\section*{Retention time of a stored 1 in a DRAM cell with constant leakage}

\textbf{Problem.} A DRAM cell consists of an access transistor and a storage capacitor $C_s$. A 1 is written as the potential $V_1$, after which a constant current $I$ drains the storage node. The cell is read by sharing its charge with a bitline of capacitance $C_b$ precharged to $V_{\mathrm{pre}}$. The least bitline signal that the sense amplifier resolves is $V_{\min}$.
(a) State the premises of the model.
(b) Find the node potential during the hold.
(c) Find the bitline signal.
(d) Derive the time for which the 1 stays readable.
(e) Express this time as a charge budget and draw the consequences for capacitances and leakage paths.
(f) Evaluate it for a cell with an InGaZnO access transistor.

\subsection*{(a) Premises and conventions}

All potentials are measured from ground, and charge is treated as a continuous variable.

\begin{enumerate}
\item[P1.] \emph{Capacitances.} The storage node, at potential $V_s$, has the constant capacitance $C_s$ to a plate held at the fixed potential $V_p$. The bitline, at potential $V_b$, has the constant capacitance $C_b$ to ground. The model contains no other capacitance, so switching the wordline injects no charge. The charges on the two nodes are
\begin{equation}
Q_s=C_s\,(V_s-V_p),\qquad Q_b=C_b\,V_b .
\label{eq:charges}
\end{equation}

\item[P2.] \emph{Write.} The write ends at $t=0$ with the transistor off and the node at $V_s(0)=V_1>V_{\mathrm{pre}}$. Thus $V_1$ is the potential that the node itself has reached.

\item[P3.] \emph{Hold.} Charge leaves the node through the channel of the off transistor, its gate dielectric and the capacitor dielectric. Each current is counted positive when conventional current flows out of the node. The total,
\begin{equation}
I=I_{\mathrm{ch}}+I_{\mathrm{gate}}+I_{\mathrm{cap}},
\label{eq:paths}
\end{equation}
is positive and constant throughout the hold.

\item[P4.] \emph{Read.} The bitline is precharged to $V_{\mathrm{pre}}$ and left floating. After a hold of duration $t$ the transistor joins the two nodes with a constant conductance $G>0$. Leakage is set to zero during the read, and the amplifier acts on the settled bitline potential.

\item[P5.] \emph{Sensing.} The amplifier compares the bitline with a reference held at $V_{\mathrm{pre}}$. The signal $\Delta V$ is the settled bitline potential minus this reference. A 1 is called readable when $\Delta V\ge V_{\min}$, where $V_{\min}>0$.
\end{enumerate}

\subsection*{(b) The node potential during the hold}

Conservation of charge at the storage node gives $dQ_s/dt=-I$. Since $C_s$ and $V_p$ are constant, differentiating Eq.~\eqref{eq:charges} gives $dQ_s/dt=C_s\,dV_s/dt$, and therefore
\begin{equation}
C_s\,\frac{dV_s}{dt}=-I .
\label{eq:hold}
\end{equation}
By P3 the right-hand side does not depend on time. Integration from the initial value in P2 yields
\begin{equation}
V_s(t)=V_1-\frac{1}{C_s}\int_0^t I\,dt'=V_1-\frac{I\,t}{C_s}.
\label{eq:droop}
\end{equation}
The node potential falls linearly at the rate $I/C_s$, whatever the plate potential.

\subsection*{(c) The charge-sharing signal}

Let $u$ be the time since the start of the read, and let $v_s(u)$ and $v_b(u)$ be the node and bitline potentials during the read. They start from $v_s(0)=V_s(t)$ and $v_b(0)=V_{\mathrm{pre}}$. By P4 the current $G\,(v_s-v_b)$ leaves the node and arrives on the bitline:
\begin{equation}
C_s\,\frac{dv_s}{du}=-G\,(v_s-v_b),\qquad
C_b\,\frac{dv_b}{du}=G\,(v_s-v_b).
\label{eq:read}
\end{equation}

\emph{The potentials become equal.} Divide each equation by its capacitance and subtract the second from the first:
\begin{equation}
\frac{d}{du}(v_s-v_b)=-G\left(\frac{1}{C_s}+\frac{1}{C_b}\right)(v_s-v_b).
\end{equation}
The solution is
\begin{equation}
v_s-v_b=\bigl[V_s(t)-V_{\mathrm{pre}}\bigr]\,e^{-u/\tau},\qquad
\tau=\frac{C_sC_b}{G\,(C_s+C_b)} .
\end{equation}
The difference tends to zero, so the settled state of P4, the limit $u/\tau\to\infty$, has both nodes at one potential $V_f$.

\emph{The total charge is conserved.} Adding the two equations \eqref{eq:read} shows that $C_sv_s+C_bv_b$, and with it $Q_s+Q_b$, is constant. Equating the total charge before and after sharing gives
\begin{equation}
C_s\bigl[V_s(t)-V_p\bigr]+C_bV_{\mathrm{pre}}
=C_s\,(V_f-V_p)+C_bV_f .
\end{equation}
The term $C_sV_p$ cancels, leaving
\begin{equation}
V_f=\frac{C_sV_s(t)+C_bV_{\mathrm{pre}}}{C_s+C_b}.
\label{eq:final}
\end{equation}
Subtracting the reference potential, we obtain the signal
\begin{equation}
\Delta V(t)=V_f-V_{\mathrm{pre}}
=\frac{C_s}{C_s+C_b}\,\bigl[V_s(t)-V_{\mathrm{pre}}\bigr].
\label{eq:signal}
\end{equation}
The bitline receives the fraction $C_s/(C_s+C_b)$, called the transfer ratio, of the node's excess over the precharge. The conductance $G$ sets the settling time $\tau$ and drops out of the settled signal.

\subsection*{(d) The retention time}

Insert Eq.~\eqref{eq:signal} in the criterion $\Delta V\ge V_{\min}$ of P5. Multiplying by the positive number $(C_s+C_b)/C_s=1+C_b/C_s$ preserves the inequality, so the criterion is equivalent to
\begin{equation}
V_s(t)\ge V_{\mathrm{crit}},\qquad
V_{\mathrm{crit}}=V_{\mathrm{pre}}+\left(1+\frac{C_b}{C_s}\right)V_{\min}.
\label{eq:crit}
\end{equation}
The critical potential lies above the precharge by the amplifier's resolution divided by the transfer ratio. With Eq.~\eqref{eq:droop}, the condition becomes
\begin{equation}
V_1-\frac{I\,t}{C_s}\ge V_{\mathrm{crit}}
\quad\Longleftrightarrow\quad
t\le\frac{C_s}{I}\,(V_1-V_{\mathrm{crit}}),
\end{equation}
where $I>0$ has been used. If $V_1\ge V_{\mathrm{crit}}$, the hold times that give a readable 1 form the interval $0\le t\le t_{\mathrm{ret}}$, with the retention time
\begin{equation}
\boxed{\;t_{\mathrm{ret}}=\frac{C_s}{I}\left[V_1-V_{\mathrm{pre}}-\left(1+\frac{C_b}{C_s}\right)V_{\min}\right]\;}
\label{eq:ret}
\end{equation}
The dimensions agree, since capacitance times voltage is charge, and charge divided by current is time.

Equation~\eqref{eq:ret} holds under P1--P5 when the bracket is not negative. Up to $t_{\mathrm{ret}}$ the node passes through the potentials from $V_1$ down to $V_{\mathrm{crit}}$, so this is the range over which the leakage has to be constant. If the bracket is negative, the criterion fails already at $t=0$ and no hold time gives a readable 1. A refresh that reads the cell and rewrites $V_1$ restores the state of P2; it preserves the 1 provided that each hold lasts no longer than $t_{\mathrm{ret}}$.

\subsection*{(e) The charge budget and its consequences}

Multiplying out Eq.~\eqref{eq:ret} gives
\begin{equation}
t_{\mathrm{ret}}=\frac{Q_m}{I},\qquad
Q_m=C_s\,(V_1-V_{\mathrm{pre}})-(C_s+C_b)\,V_{\min}.
\label{eq:budget}
\end{equation}
The first term of $Q_m$ is the charge written in excess of the precharge level. The second is the charge needed to lift both capacitances by $V_{\min}$ during the read. Their difference, the charge margin $Q_m$, is what the cell may lose.

\emph{Limits on the capacitances.} Suppose that $V_1-V_{\mathrm{pre}}>V_{\min}$. Collecting the terms in $C_s$ gives $Q_m=C_s(V_1-V_{\mathrm{pre}}-V_{\min})-C_bV_{\min}$. A positive retention time is therefore equivalent to either of the conditions
\begin{equation}
\begin{aligned}
C_s&>C_{s,\min}=\frac{C_b\,V_{\min}}{V_1-V_{\mathrm{pre}}-V_{\min}},\\
C_b&<C_{b,\max}=\frac{C_s\,(V_1-V_{\mathrm{pre}}-V_{\min})}{V_{\min}} .
\end{aligned}
\label{eq:limits}
\end{equation}
With the other parameters fixed, $t_{\mathrm{ret}}$ is proportional to $C_s-C_{s,\min}$, and likewise to $C_{b,\max}-C_b$.

\emph{Parallel paths.} Let $Q_m>0$, and let each current $I_k$ in Eq.~\eqref{eq:paths} be positive and constant. Acting alone, path $k$ would give the retention time $t_k=Q_m/I_k$. Because the currents add,
\begin{equation}
\frac{1}{t_{\mathrm{ret}}}=\sum_k\frac{I_k}{Q_m}=\sum_k\frac{1}{t_k},
\end{equation}
and the retention time is shorter than each of the $t_k$.

\emph{Mean over cells.} Consider a finite set of cells with the same $Q_m>0$ and different constant positive leakages, and denote the average over the set by $\langle\cdot\rangle$. The Cauchy--Schwarz inequality applied to $\sqrt{I}$ and $1/\sqrt{I}$ gives $\langle I\rangle\langle 1/I\rangle\ge1$. Hence
\begin{equation}
\langle t_{\mathrm{ret}}\rangle=Q_m\left\langle\frac{1}{I}\right\rangle\ge\frac{Q_m}{\langle I\rangle}.
\end{equation}
Inserting the mean leakage in Eq.~\eqref{eq:ret} thus gives a lower bound on the mean retention time. To keep every 1 in the set readable, the hold must not exceed $Q_m$ divided by the largest leakage.

\subsection*{(f) Numerical illustration}

Take a model cell with $C_s=2$~fF whose oxide-semiconductor InGaZnO access transistor has a given leakage of $10^{-18}$~A. We assume that the capacitor dielectric carries no current, so that this leakage is the total $I$. The remaining parameters are assumed values: $V_1=1.0$~V, $V_{\mathrm{pre}}=0.5$~V, $C_b=20$~fF and $V_{\min}=20$~mV. The results below belong to this model.

\emph{Initial signal.} The transfer ratio is $C_s/(C_s+C_b)=0.0909$. By Eq.~\eqref{eq:signal}, a freshly written 1 gives $\Delta V(0)=45.5$~mV, which exceeds $V_{\min}$. Equivalently, the cell satisfies Eq.~\eqref{eq:limits}, with $C_{s,\min}=0.833$~fF and $C_{b,\max}=48$~fF.

\emph{Allowed fall of the node potential.} Equation~\eqref{eq:crit} gives
\begin{equation}
V_{\mathrm{crit}}=0.5\ \mathrm{V}+11\times 20\ \mathrm{mV}
=0.720\ \mathrm{V},
\end{equation}
so the node may fall by $V_1-V_{\mathrm{crit}}=0.280$~V. It does so at the rate $I/C_s=0.500$~mV/s.

\emph{Charge margin.} Of the excess charge $C_s(V_1-V_{\mathrm{pre}})=1$~fC, the read requires $(C_s+C_b)V_{\min}=0.440$~fC. This leaves $Q_m=0.560$~fC.

\emph{Retention time.} By Eq.~\eqref{eq:budget}, the stored 1 of the model cell stays readable for
\begin{equation}
t_{\mathrm{ret}}=\frac{Q_m}{I}
=\frac{0.560\ \mathrm{fC}}{10^{-18}\ \mathrm{A}}
=560\ \mathrm{s}.
\end{equation}

The storage capacitance $C_s$ is varied in the figure, which shows $t_{\mathrm{ret}}$ for $C_b=10$, $20$ and $40$~fF, with $I$, $V_1$, $V_{\mathrm{pre}}$ and $V_{\min}$ held at the values above. Below $C_{s,\min}$ no hold time gives a readable 1 and the curves are drawn at zero; above it they rise linearly with the common slope $(V_1-V_{\mathrm{pre}}-V_{\min})/I=480$~s/fF. A larger bitline capacitance leaves this slope unchanged and moves the threshold $C_{s,\min}$ up in proportion to $C_b$.

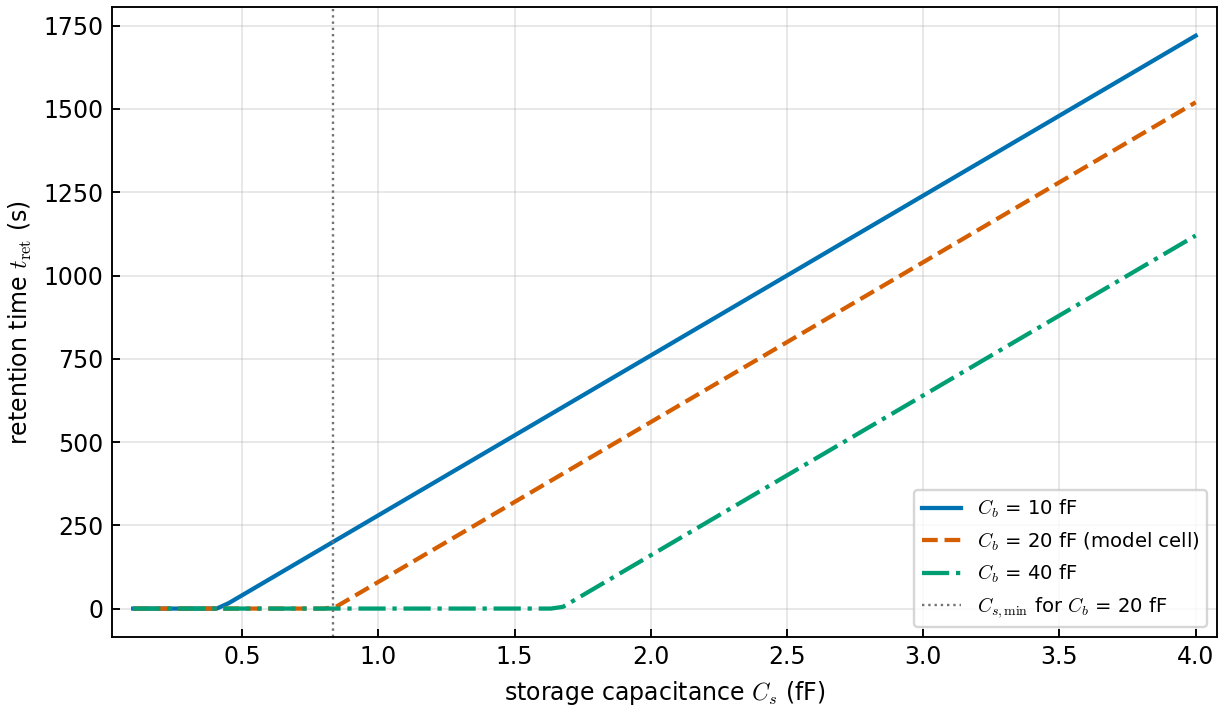

